\section{Layers, rates and premises}

An alloy $A_{1-x}B_xC$ grows on a crystal $AC$. Both have the zinc-blende structure and a (001) surface. $A$ and $B$ share the group-III sites, and $C$ fills the group-V sites. One \emph{layer} is one group-III plane together with one adjoining plane of $C$. The layer rate $f$ is the number of layers completed per unit time. It is an ordinary frequency, not an angular one.

Two runs are timed. In the first, $A$ and $C$ arrive and $AC$ grows at the rate $f_A$. In the second, $B$ arrives as well and the alloy grows at the rate $f_t$. The premises are:

\begin{enumerate}
\item Every group-III site of a completed layer holds one atom, $A$ or $B$. The supply of $C$ suffices to complete each layer.
\item The alloy is coherent: it keeps the in-plane lattice constant of the $AC$ crystal. It stays below the transition to three-dimensional islands.
\item Growth proceeds layer by layer. A new layer starts when the one beneath it is complete.
\item $A$ and $B$ stick with unit probability and do not desorb. The surface stock of each element outside the completed lattice sites stays constant during timing.
\item The fluxes are constant within each run, and the flux of $A$ is the same in both runs.
\item The specular electron beam is described by a kinematic sum over terraces. All terraces present at one time have the same mean scattering amplitude per unit area.
\end{enumerate}

\section{One oscillation is one layer}

Let $\theta$ be the filled fraction of the growing layer, $0\le\theta\le1$. By premise 3 the surface then shows two levels: the upper one covers the fraction $\theta$, the lower one $1-\theta$. Their height difference is the layer height $d$.

For a glancing angle $\vartheta$ and an electron wave number $k$ in vacuum, specular reflection from the two levels differs in phase by
\begin{equation}
\varphi = 2kd\sin\vartheta .
\end{equation}
In the specular direction the lateral position of a terrace adds no phase. The amplitudes therefore add with the area fractions as weights. Relative to the intensity $I_0$ of a complete layer,
\begin{equation}
\frac{I}{I_0}=\left|1-\theta+\theta e^{i\varphi}\right|^2
=(1-\theta)^2+\theta^2+2\theta(1-\theta)\cos\varphi .
\end{equation}
Insert $(1-\theta)^2+\theta^2=1-2\theta(1-\theta)$ and $1-\cos\varphi=2\sin^2(\varphi/2)$:
\begin{equation}
\frac{I}{I_0}=1-4\theta(1-\theta)\sin^2\frac{\varphi}{2}.
\label{eq:intensity}
\end{equation}

Choose an angle with $\sin(\varphi/2)\neq0$. Then $I=I_0$ at $\theta=0$ and $\theta=1$, and $I<I_0$ in between. Let $m$ be the deposited amount in layers, so that $\theta$ is the fractional part of $m$. The intensity repeats when $m$ grows by one. No shorter period is possible, because the maxima lie at integer $m$ and nowhere else.

At constant rate $m$ grows as $ft$. The period in time is $1/f$, and the oscillation frequency equals the layer rate. The height $d$ enters through $\varphi$, which sets the depth of the oscillation but not its period. A different layer height in the strained alloy thus leaves the count of layers unchanged.

\section{The same number of sites in both runs}

Let $a$ be the in-plane cubic lattice constant of the $AC$ crystal. In a (001) plane, the square of area $a^2$ has group-III sites at its four corners, each shared by four squares, and one at its centre. The site density per layer is
\begin{equation}
N=\frac{4\cdot\frac14+1}{a^2}=\frac{2}{a^2}.
\end{equation}
By premise 2 the alloy has the same $a$ in the plane. Its layers therefore hold the same $N$ group-III atoms per unit area. Strain along the growth direction changes the layer height and leaves $N$ as it is.

\section{Atom balance and composition}

Let $J_i$ be the flux of element $i$, in atoms per unit area and time. Let $s_i$ be its sticking probability, $D_i$ its desorption rate, $M_i$ its surface stock and $R_i$ its rate of incorporation, the last three per unit area. Conservation of atoms gives
\begin{equation}
\frac{dM_i}{dt}=s_iJ_i-D_i-R_i .
\end{equation}
Premise 4 sets $s_i=1$, $D_i=0$ and $dM_i/dt=0$. Hence
\begin{equation}
R_i=J_i,\qquad i=A,B .
\end{equation}

A layer takes up $N$ group-III atoms per unit area. In the first run all of them are $A$; in the second they are $A$ or $B$:
\begin{equation}
Nf_A=J_A,\qquad Nf_t=J_A+J_B .
\label{eq:rates}
\end{equation}
Premise 5 allows the same symbol $J_A$ in both equations. The composition is the fraction of group-III sites filled by $B$:
\begin{equation}
x=\frac{R_B}{R_A+R_B}=\frac{J_B}{J_A+J_B}=1-\frac{J_A}{J_A+J_B}.
\end{equation}
Replace the fluxes by means of \eqref{eq:rates}. The site density cancels, and
\begin{equation}
\boxed{\,x=1-\frac{f_A}{f_t}\,}
\label{eq:x}
\end{equation}
Since $J_B\ge0$ and $J_A>0$, the rates obey $f_t\ge f_A>0$, and $0\le x<1$. Neither the absolute fluxes nor the lattice constant is needed.

\section{What a changed premise does}

Let the incorporation rate of $A$ be $R_A$ in the first run and $R_A'$ in the second. Let the site densities be $N$ and $N_t$. Then $f_A=R_A/N$, and the fraction of $A$ in the alloy is
\begin{equation}
1-x=\frac{R_A'}{N_tf_t}=g\,\frac{f_A}{f_t},\qquad
g=\frac{R_A'}{R_A}\,\frac{N}{N_t}.
\end{equation}
Write $x_0=1-f_A/f_t$ for the value that the boxed formula returns. Then $1-x=g(1-x_0)$, and the systematic shift is
\begin{equation}
x_0-x=(1-x_0)(g-1).
\label{eq:shift}
\end{equation}

\emph{Changed flux.} If the flux of $A$ in the second run is larger by the fraction $\delta$, at equal site density, then $g=1+\delta$ and
\begin{equation}
x_0-x=(1-x_0)\,\delta .
\label{eq:drift}
\end{equation}
The formula counts the additional $A$ as $B$, so a positive $\delta$ makes $x_0$ too large.

\emph{Lost coherence.} If the alloy has the in-plane constant $(1+\eta)a$, its site density is $N_t=N/(1+\eta)^2$. Then $g=(1+\eta)^2$ and
\begin{equation}
x_0-x=(1-x_0)(2\eta+\eta^2).
\end{equation}
A wider lattice needs fewer atoms per layer, so the layers follow each other faster at the same fluxes. The formula reads this as additional $B$.

\emph{Loss of $B$.} Desorption of $B$ at a constant rate does not enter $g$. The boxed formula then still gives the composition of the film. What fails is the equality of $x$ with the flux ratio $J_B/(J_A+J_B)$.

\section{Propagation of the errors}

Let the measured frequencies deviate from their true values by $\Delta_A$ and $\Delta_t$. These errors have zero mean and standard deviations $\sigma_A$ and $\sigma_t$. The derivatives of \eqref{eq:x} are
\begin{equation}
\frac{\partial x}{\partial f_A}=-\frac{1}{f_t},\qquad
\frac{\partial x}{\partial f_t}=\frac{f_A}{f_t^2}.
\end{equation}
To first order in the errors,
\begin{equation}
\Delta_x=-\frac{\Delta_A}{f_t}+\frac{f_A}{f_t^2}\,\Delta_t
=(1-x)\left(\frac{\Delta_t}{f_t}-\frac{\Delta_A}{f_A}\right),
\end{equation}
where $1/f_t=(1-x)/f_A$ was used in the first term. Square and average. With the correlation coefficient $\rho=\langle\Delta_A\Delta_t\rangle/(\sigma_A\sigma_t)$,
\begin{equation}
\sigma_x^2=(1-x)^2\left[\frac{\sigma_A^2}{f_A^2}+\frac{\sigma_t^2}{f_t^2}
-2\rho\,\frac{\sigma_A\sigma_t}{f_Af_t}\right].
\end{equation}
Independent errors have $\rho=0$, and
\begin{equation}
\boxed{\,\sigma_x=(1-x)\sqrt{\left(\frac{\sigma_A}{f_A}\right)^2+\left(\frac{\sigma_t}{f_t}\right)^2}\,}
\label{eq:sigma}
\end{equation}

Two consequences follow.

\begin{itemize}
\item The relative error of the $B$ content is
\begin{equation}
\frac{\sigma_x}{x}=\frac{1-x}{x}\sqrt{\left(\frac{\sigma_A}{f_A}\right)^2+\left(\frac{\sigma_t}{f_t}\right)^2}.
\label{eq:relative}
\end{equation}
The prefactor exceeds one for $x<1/2$ and grows without bound as $x\to0$. A dilute alloy is found from a small difference of two rates, and the errors do not shrink with that difference.
\item A scale error of the clock multiplies both frequencies by the same factor. It cancels in $f_A/f_t$ and leaves $x$ unchanged.
\end{itemize}

\section{Frequencies from timed maxima}

Let $n$ periods lie between the first and the last maximum that are read, and let $T$ be the time between them. Then
\begin{equation}
f=\frac{n}{T},\qquad \frac{df}{dT}=-\frac{n}{T^2},\qquad
\frac{\sigma_f}{f}=\frac{\sigma_T}{T}
\label{eq:timing}
\end{equation}
to first order, with $n$ counted without error.

Let the reading error of each maximum be uniformly distributed between $-w$ and $w$, and let all reading errors be independent. One reading has the variance
\begin{equation}
\frac{1}{2w}\int_{-w}^{w}u^2\,du=\frac{w^2}{3}.
\end{equation}
The time $T$ is the difference of two readings, so the variances add:
\begin{equation}
\sigma_T=w\sqrt{\frac23}.
\label{eq:sigmaT}
\end{equation}
The error of $T$ cannot exceed $2w$ in magnitude.

\emph{Lower limit set by the alloy run.} Mark the quantities of the two runs by $A$ and $t$. With equal $\sigma_T$ in both runs, \eqref{eq:sigma} and \eqref{eq:timing} give
\begin{equation}
\sigma_x=(1-x)\,\sigma_T\sqrt{\frac{1}{T_A^2}+\frac{1}{T_t^2}}
>\frac{(1-x)\,\sigma_T}{T_t}.
\end{equation}
Insert $T_t=n_t/f_t$ and $(1-x)f_t=f_A$:
\begin{equation}
\sigma_x>\frac{f_A\,\sigma_T}{n_t}.
\label{eq:floor}
\end{equation}
A longer run of $AC$ lowers $\sigma_x$ towards this limit but not below it. If islands form after $n_c$ alloy layers, premise 2 demands $n_t\le n_c$. The limit is then at least $f_A\sigma_T/n_c$. At a given flux of $A$ and a given $n_t$, it does not depend on $x$.

\section{Bound on the linearisation}

Let the measured times be $T_A(1+p_A)$ and $T_t(1+p_t)$, with independent relative errors of zero mean. The composition computed from them is $\hat x$, with
\begin{equation}
1-\hat x=\frac{n_A}{n_t}\,\frac{T_t(1+p_t)}{T_A(1+p_A)}=(1-x)\,\frac{1+p_t}{1+p_A}.
\end{equation}
Without any expansion it follows that
\begin{equation}
\hat x-x=(1-x)\,\frac{p_A-p_t}{1+p_A}.
\end{equation}
The first-order result replaces the denominator by one. Let $|p_A|\le\varepsilon<1$. The denominator then lies between $1-\varepsilon$ and $1+\varepsilon$. The mean square of $p_A-p_t$ is the sum of the two variances. The root-mean-square error about the true $x$ therefore obeys
\begin{equation}
\frac{\sigma_x}{1+\varepsilon}\le\sqrt{\langle(\hat x-x)^2\rangle}\le\frac{\sigma_x}{1-\varepsilon},
\label{eq:bound}
\end{equation}
where $\sigma_x$ is the first-order value. For uniform reading errors, $\varepsilon=2w/T_A$.

\section{Illustration: InGaAs on GaAs}

Here $A$ is Ga, $B$ is In and $C$ is As. The film is taken to satisfy all premises above; in particular it is coherent and below the island transition. The readings are prescribed for this exercise:

\begin{center}
\begin{tabular}{lcc}
 & GaAs run & InGaAs run\\
periods $n$ & 18 & 10\\
time $T$ (s) & 40 & 20
\end{tabular}
\end{center}

Each maximum is read with an assumed error limit of $w=0.1$ s. The errors below rest on this assumed value. The readings serve as the true values about which the errors are evaluated.

\emph{Frequencies and composition.} From $f=n/T$,
\begin{equation}
f_A=0.450\ \mathrm{s^{-1}},\qquad
f_t=0.500\ \mathrm{s^{-1}},
\end{equation}
\begin{equation}
x=1-\frac{f_A}{f_t}=0.100.
\end{equation}

\emph{Errors of the frequencies.} Equation \eqref{eq:sigmaT} gives $\sigma_T=0.0816$ s. With \eqref{eq:timing},
\begin{equation}
\sigma_A=0.00092\ \mathrm{s^{-1}},\qquad
\sigma_t=0.00204\ \mathrm{s^{-1}}.
\end{equation}

\emph{Error of the composition.} Equation \eqref{eq:sigma} gives
\begin{equation}
\sigma_x=0.0041,\qquad \frac{\sigma_x}{x}=0.041.
\end{equation}
The prefactor $(1-x)/x$ in \eqref{eq:relative} is 9.0. The shorter alloy run supplies the fraction 0.80 of the variance $\sigma_x^2$. With the same alloy run, a longer GaAs run could not bring $\sigma_x$ below the limit \eqref{eq:floor}, which is 0.0037.

Both curves of $\sigma_x$ flatten towards a lower limit as the GaAs run is made longer. They show the first-order error against $T_A$ for alloy runs of 10 and 20 periods, with $f_A=0.450\ \mathrm{s^{-1}}$, $f_t=0.500\ \mathrm{s^{-1}}$ and $w=0.1$ s held fixed. Doubling the alloy run halves the limit, which no extension of the GaAs run can do.

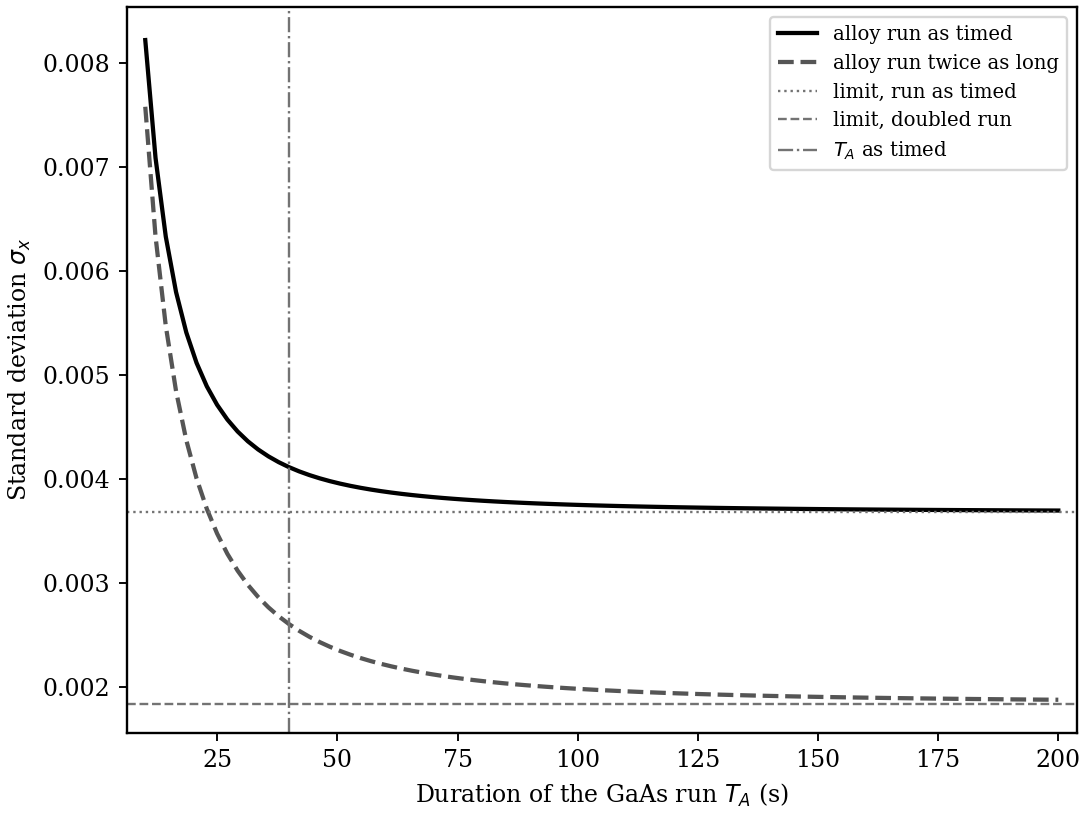

\emph{Check of the linearisation.} Here $\varepsilon=0.0050$. The difference of two uniform reading errors has a triangular distribution on the interval from $-2w$ to $2w$. Integration of $(\hat x-x)^2$ over both triangular distributions gives a root-mean-square error of 0.0041, which lies within the bounds \eqref{eq:bound}.

\emph{Demand on the Ga flux.} By \eqref{eq:drift}, a Ga flux larger in the second run by the fraction $\delta=\sigma_x/(1-x_0)=0.0046$ shifts the computed composition by one $\sigma_x$. With the Ga flux unchanged, as premised, the indium fraction is
\begin{equation}
x=0.100\pm0.004\quad\text{(one standard deviation)}.
\end{equation}